\section*{Question: Why does the absence of soot cap the carbonyl pressure over a molybdenum film?}

I have a molybdenum film at 600 K in a mixture of 50 kPa CO and 50 kPa CO$_2$. The chamber volume is 0.01 m$^3$. I want to know how much metal can go into the gas as Mo(CO)$_6$ without solid carbon settling on the film. My two reactions are
\begin{equation}
2\,\mathrm{CO} \rightleftharpoons \mathrm{C(s)} + \mathrm{CO_2}, \qquad \mathrm{constant}\ K_{\mathrm B},
\label{boud}
\end{equation}
\begin{equation}
\mathrm{M(s)} + n\,\mathrm{CO} \rightleftharpoons \mathrm{M(CO)}_n\mathrm{(g)}, \qquad \mathrm{constant}\ K_n,
\label{carb}
\end{equation}
with M = Mo and $n=6$. I have no measured constants, so I assumed $K_{\mathrm B}$ = 10⁶ and $K_6$ = 10⁻¹⁶, with pressures referred to 100 kPa.

Reaction (\ref{carb}) by itself gives me a carbonyl pressure of 1.56 × 10⁻¹³ Pa, and it says that more CO gives more carbonyl. A colleague objects that equilibrium without solid carbon requires
\[
p[\mathrm{M(CO)}_n] \le K_n \left(p[\mathrm{CO_2}]/K_{\mathrm B}\right)^{n/2}
\]
over the pure metal, however much CO I supply. Where does the exponent $n/2$ come from? Can the bound be proved in two ways that do not lean on each other, and what does each proof assume?

\section*{Answer}

Your colleague is right. With your assumed constants and 50 kPa of CO$_2$, the ceiling is 1.25 × 10⁻³⁰ Pa. Your own figure is larger by a factor of 1.25 × 10¹⁷, because it belongs to a gas from which carbon would precipitate. Below are a proof from the Gibbs energy, a proof from counting atoms, the numbers, and the assumptions.

\subsection*{Conventions}

Let $p^\circ$ be the reference pressure, and write $x_1$, $x_2$ and $x_n$ for the partial pressures of CO, CO$_2$ and M(CO)$_n$ divided by $p^\circ$. Both constants are then dimensionless, and the claim reads
\begin{equation}
x_n \le K_n\left(\frac{x_2}{K_{\mathrm B}}\right)^{n/2}.
\label{claim}
\end{equation}
The pressures are those of the equilibrium state, which may differ from those at the gas inlet. The gas is ideal. The metal and carbon are pure solids whose Gibbs energies do not depend on pressure. ``Without solid carbon'' means that the amount of bulk carbon is zero; the borderline case, in which carbon is just about to appear, is included. Carbides and oxides are left out of the model at first, and the last section puts them back.

\subsection*{First derivation: the Gibbs energy can find no way down}

Take a closed vessel at fixed temperature $T$ and total pressure $P$. It holds $N_1$, $N_2$ and $N_n$ moles of the three gases, $N_{\mathrm M}$ moles of metal and $N_{\mathrm C}$ moles of carbon. With $N_{\mathrm g}=N_1+N_2+N_n$ and $x_i = N_iP/(N_{\mathrm g}p^\circ)$, the Gibbs energy is
\begin{equation}
G=\sum_{i=1,2,n} N_i\left(\mu_i^\circ+RT\ln x_i\right)+N_{\mathrm M}\mu_{\mathrm M}^\circ+N_{\mathrm C}\mu_{\mathrm C}^\circ .
\label{gibbs}
\end{equation}

\textbf{Small changes.} When the amounts change, the logarithms change too. Their contribution is
\begin{equation}
RT\sum_i N_i\,d\ln x_i
=RT\sum_i N_i\left(\frac{dN_i}{N_i}-\frac{dN_{\mathrm g}}{N_{\mathrm g}}\right)
=RT\,(dN_{\mathrm g}-dN_{\mathrm g})=0 .
\end{equation}
Hence $dG$ is the sum of each chemical potential times the change of its amount, with $\mu_i=\mu_i^\circ+RT\ln x_i$ for the gases.

\textbf{Carbon.} Let $\xi$ moles of carbon form by reaction (\ref{boud}). Then $N_1$ falls by $2\xi$, while $N_2$ and $N_{\mathrm C}$ rise by $\xi$. The constant is defined by $-RT\ln K_{\mathrm B}=\mu_{\mathrm C}^\circ+\mu_2^\circ-2\mu_1^\circ$, so
\begin{equation}
\left.\frac{dG}{d\xi}\right|_{\xi=0}
=\mu_{\mathrm C}^\circ+\mu_2-2\mu_1
=RT\ln\frac{x_2}{K_{\mathrm B}x_1^2}.
\label{slopeC}
\end{equation}
The vessel contains no carbon, so $\xi$ can increase from zero but cannot decrease. If the slope (\ref{slopeC}) were negative, depositing a little carbon would lower $G$, and the state would not be an equilibrium. The slope must therefore be zero or positive:
\begin{equation}
x_1^2\le \frac{x_2}{K_{\mathrm B}} .
\label{coCap}
\end{equation}
This is a cap on CO. It is an inequality because the reaction can run in one direction and has no carbon with which to run in the other.

\textbf{Carbonyl.} Let $\eta$ moles of carbonyl form by reaction (\ref{carb}). With $-RT\ln K_n=\mu_n^\circ-\mu_{\mathrm M}^\circ-n\mu_1^\circ$,
\begin{equation}
\left.\frac{dG}{d\eta}\right|_{\eta=0}
=\mu_n-\mu_{\mathrm M}^\circ-n\mu_1
=RT\ln\frac{x_n}{K_nx_1^{\,n}} .
\end{equation}
Metal, CO and carbonyl are all present, so $\eta$ can take either sign. Equilibrium makes this slope vanish, which gives
\begin{equation}
x_n=K_nx_1^{\,n}.
\label{massaction}
\end{equation}

\textbf{Combination.} For positive $n$ the power $x_1^{\,n}=(x_1^2)^{n/2}$ increases with $x_1^2$. Putting the cap (\ref{coCap}) into (\ref{massaction}) gives
\begin{equation}
x_n=K_n\,(x_1^2)^{n/2}\le K_n\left(\frac{x_2}{K_{\mathrm B}}\right)^{n/2},
\end{equation}
which is the claim (\ref{claim}).

\textbf{The bound is attained.} Choose $x_1^2=x_2/K_{\mathrm B}$ and $x_n=K_nx_1^{\,n}$, with no carbon present. Both slopes are then zero. The five species contain three elements, so the two reactions generate every composition change that conserves atoms. For changes $\delta N_i$ of the gas amounts, with sum $\delta N_{\mathrm g}$, the second derivative of $G$ along the change is
\begin{equation}
RT\sum_i N_i\left(\frac{\delta N_i}{N_i}-\frac{\delta N_{\mathrm g}}{N_{\mathrm g}}\right)^2\ge 0 .
\end{equation}
This holds at every composition, so $G$ is convex and the chosen state is a minimum. Within the model, no smaller ceiling would be correct.

\subsection*{Second derivation: count atoms instead of reactions}

Now forget reactions (\ref{boud}) and (\ref{carb}). Consider a fixed volume $V$ at temperature $T$ that exchanges atoms of M, C and O with reservoirs. Let $\mu_a$ be the chemical potential per atom of element $a$, and define its fugacity factor $\lambda_a=\exp(\mu_a/k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant. The atoms may combine into any of the molecules.

\textbf{Gas pressures.} Let $Vf_j(T)$ be the sum of Boltzmann factors over the states of one molecule of kind $j$, and let $\Lambda_j$ be the product of the factors $\lambda_a$ of all its atoms. Independent, indistinguishable molecules at low occupation of states give the grand partition function
\begin{equation}
\Xi=\prod_j\sum_{N=0}^{\infty}\frac{(Vf_j\Lambda_j)^N}{N!}
=\exp\Bigl(V\sum_j f_j\Lambda_j\Bigr).
\end{equation}
The mean number of molecules of kind $j$ is $Vf_j\Lambda_j$, and each kind contributes $k_{\mathrm B}Tf_j\Lambda_j$ to the pressure $k_{\mathrm B}T\,\partial\ln\Xi/\partial V$. With $\tau=k_{\mathrm B}T/p^\circ$, the three gases obey
\begin{equation}
x_1=\tau f_1\lambda_{\mathrm C}\lambda_{\mathrm O},\qquad
x_2=\tau f_2\lambda_{\mathrm C}\lambda_{\mathrm O}^2,\qquad
x_n=\tau f_n\lambda_{\mathrm M}(\lambda_{\mathrm C}\lambda_{\mathrm O})^n .
\label{fug}
\end{equation}

\textbf{Metal.} The film exchanges atoms with the gas. Its Gibbs energy per atom, $g_{\mathrm M}$, therefore fixes $\lambda_{\mathrm M}=L_{\mathrm M}$, where $L_{\mathrm M}=\exp(g_{\mathrm M}/k_{\mathrm B}T)$.

\textbf{Carbon.} Solid carbon can be counted as a very large molecule. Let a compact cluster of $N$ atoms have the bulk free energy $Ng_{\mathrm C}$ plus a surface cost proportional to $N^{2/3}$, and put $L_{\mathrm C}=\exp(g_{\mathrm C}/k_{\mathrm B}T)$. The mean number of such clusters is
\begin{equation}
w_N=VA\left(\frac{\lambda_{\mathrm C}}{L_{\mathrm C}}\right)^N\exp\left(-bN^{2/3}\right),
\qquad A,b>0,
\end{equation}
and therefore
\begin{equation}
\lim_{N\to\infty}\frac{\ln w_N}{N}=\ln\frac{\lambda_{\mathrm C}}{L_{\mathrm C}} .
\end{equation}
If $\lambda_{\mathrm C}>L_{\mathrm C}$, the mean numbers grow exponentially with cluster size and their sum diverges. No equilibrium free of bulk carbon exists then. Its existence requires
\begin{equation}
\lambda_{\mathrm C}\le L_{\mathrm C}.
\label{lamC}
\end{equation}

\textbf{Elimination of oxygen.} The expression for $x_2$ in (\ref{fug}) gives $\lambda_{\mathrm C}\lambda_{\mathrm O}^2=x_2/(\tau f_2)$. Multiplying by $\lambda_{\mathrm C}$ and taking the square root,
\begin{equation}
\lambda_{\mathrm C}\lambda_{\mathrm O}=\left(\frac{x_2\lambda_{\mathrm C}}{\tau f_2}\right)^{1/2}.
\end{equation}
The carbonyl pressure follows without any use of the CO pressure:
\begin{equation}
x_n=\tau f_nL_{\mathrm M}\left(\frac{x_2\lambda_{\mathrm C}}{\tau f_2}\right)^{n/2}
\le\tau f_nL_{\mathrm M}\left(\frac{x_2L_{\mathrm C}}{\tau f_2}\right)^{n/2}.
\label{micro}
\end{equation}

This shows where $n/2$ comes from. The carbonyl needs $n$ oxygen atoms, which amount to those of $n/2$ molecules of CO$_2$. These molecules also bring $n/2$ carbon atoms. The remaining $n/2$ carbon atoms must be supplied at the fugacity of carbon, and that fugacity is capped by the solid.

\textbf{Translation into your constants.} At coexistence with carbon, $\lambda_{\mathrm C}=L_{\mathrm C}$. Forming the quotients $x_2/x_1^2$ and $x_n/x_1^{\,n}$ from (\ref{fug}) gives
\begin{equation}
K_{\mathrm B}=\frac{f_2}{\tau f_1^2L_{\mathrm C}},\qquad
K_n=\frac{f_nL_{\mathrm M}}{\tau^{\,n-1}f_1^{\,n}} .
\end{equation}
Hence
\begin{equation}
K_n\left(\frac{x_2}{K_{\mathrm B}}\right)^{n/2}
=\frac{f_nL_{\mathrm M}}{\tau^{\,n-1}f_1^{\,n}}
\left(\frac{x_2\tau f_1^2L_{\mathrm C}}{f_2}\right)^{n/2}
=\tau f_nL_{\mathrm M}\left(\frac{x_2L_{\mathrm C}}{\tau f_2}\right)^{n/2}.
\end{equation}
The factors $f_1$ cancel, and the powers of $\tau$ combine to $\tau^{1-n/2}$ on both sides. The right-hand side is the bound in (\ref{micro}), so the claim (\ref{claim}) is proved again.

\subsection*{Your numbers}

Define the carbon activity of a CO and CO$_2$ mixture as $a_{\mathrm C}=K_{\mathrm B}x_1^2/x_2$. Relation (\ref{massaction}) becomes
\begin{equation}
x_n=K_n\left(\frac{x_2}{K_{\mathrm B}}\right)^{n/2}a_{\mathrm C}^{\,n/2},
\label{activity}
\end{equation}
and the absence of carbon at equilibrium means $a_{\mathrm C}\le1$. Your mixture has $a_{\mathrm C}$ = 5.00 × 10⁵. It violates this condition, and for $n=6$ your carbonyl pressure exceeds the ceiling by the factor $a_{\mathrm C}^3$.

Your figure of 1.56 × 10⁻¹³ Pa therefore describes a partial equilibrium: reaction (\ref{carb}) has run to balance while reaction (\ref{boud}) is blocked. Adding CO raises the carbonyl pressure in that blocked state. It also raises $a_{\mathrm C}$, and so moves the gas further from a carbon-free equilibrium.

To reach the ceiling with CO$_2$ kept at 50 kPa, you would have to reduce CO to 70.7 Pa. The carbonyl pressure is then 1.25 × 10⁻³⁰ Pa. By $N=pV/(k_{\mathrm B}T)$ this is a mean number of 1.51 × 10⁻¹² molecules in your chamber, which is less than one. The blocked state would hold 1.89 × 10⁵.

The CO pressure is varied in the figure, up to the 50 kPa of your mixture, while CO$_2$ stays at 50 kPa, the temperature at 600 K and both constants at your assumed values. The curve is the carbonyl pressure given by (\ref{massaction}), and it meets the ceiling at 70.7 Pa of CO, where $a_{\mathrm C}=1$. To the left of this crossing the gas can be in equilibrium without carbon; to the right the curve rises above the ceiling and describes only the blocked state.

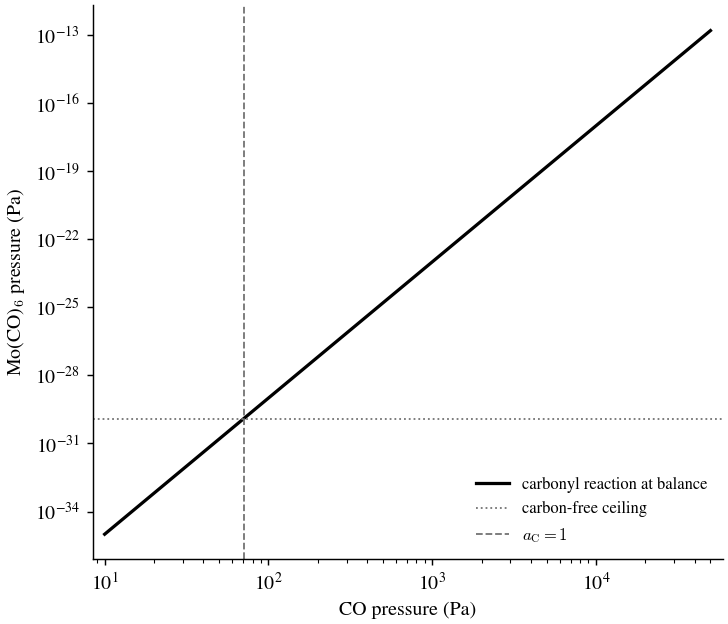

Changing the mixing ratio does not rescue the process. The partial pressure of CO$_2$ cannot exceed the total pressure $P$, so every carbon-free equilibrium satisfies
\begin{equation}
p[\mathrm{M(CO)}_n]\le p^\circ K_n\left(\frac{P}{p^\circ K_{\mathrm B}}\right)^{n/2}.
\end{equation}
At your total pressure of 100 kPa the right-hand side is 1.00 × 10⁻²⁹ Pa. All these values follow from the two assumed constants. They are results for the model film and not measured properties of molybdenum.

\subsection*{What each route assumes}

\textbf{The Gibbs-energy route} assumes:
\begin{itemize}
\item a closed system at fixed temperature and total pressure, whose equilibrium is the minimum of $G$;
\item chemical potentials of the form $\mu_i^\circ+RT\ln x_i$ for the gases;
\item that the first carbon to appear has the bulk chemical potential $\mu_{\mathrm C}^\circ$, without a surface cost.
\end{itemize}
It needs no molecular model. If the gas is not ideal, writing $\mu_i=\mu_i^\circ+RT\ln(\phi_i/p^\circ)$ with the fugacity $\phi_i$ leaves the slopes in the same form, and the bound then holds between fugacities.

\textbf{The counting route} assumes:
\begin{itemize}
\item a fixed volume in which the numbers of atoms fluctuate, with one chemical potential for each element;
\item independent molecules at low occupation of states, with $f_j$ depending on temperature alone;
\item a cluster free energy equal to a bulk term plus a term that grows more slowly than the number of atoms.
\end{itemize}
It uses neither a one-sided derivative nor a reaction Gibbs energy, and it allows a surface cost for carbon. The equilibrium constants enter at the end, as names for combinations of $f_j$, $L_{\mathrm M}$ and $L_{\mathrm C}$.

\textbf{Both routes} assume that the film is pure metal in equilibrium with the gas, and that carbon is free to form if that is favourable. If carbon formation is blocked, condition (\ref{coCap}) loses its basis and so does the ceiling.

\textbf{Carbides and oxides.} Suppose the metal can also form a carbide by $k\,\mathrm{M(s)}+\mathrm{C}\rightleftharpoons\mathrm{M}_k\mathrm{C(s)}$, with constant $K_{\mathrm c}$ referred to solid carbon. Forming one mole of carbide from the metal and from carbon at activity $a_{\mathrm C}$ changes $G$ by $-RT\ln(K_{\mathrm c}a_{\mathrm C})$. Metal without carbide therefore requires $a_{\mathrm C}\le1/K_{\mathrm c}$. For $K_{\mathrm c}>1$ this is stricter than $a_{\mathrm C}\le1$, and (\ref{activity}) gives
\begin{equation}
x_n\le K_n\left(\frac{x_2}{K_{\mathrm B}K_{\mathrm c}}\right)^{n/2}.
\end{equation}
An oxide likewise adds a condition of its own. Since an added solid brings a further inequality and removes none, your colleague's ceiling remains a valid upper bound over the pure metal.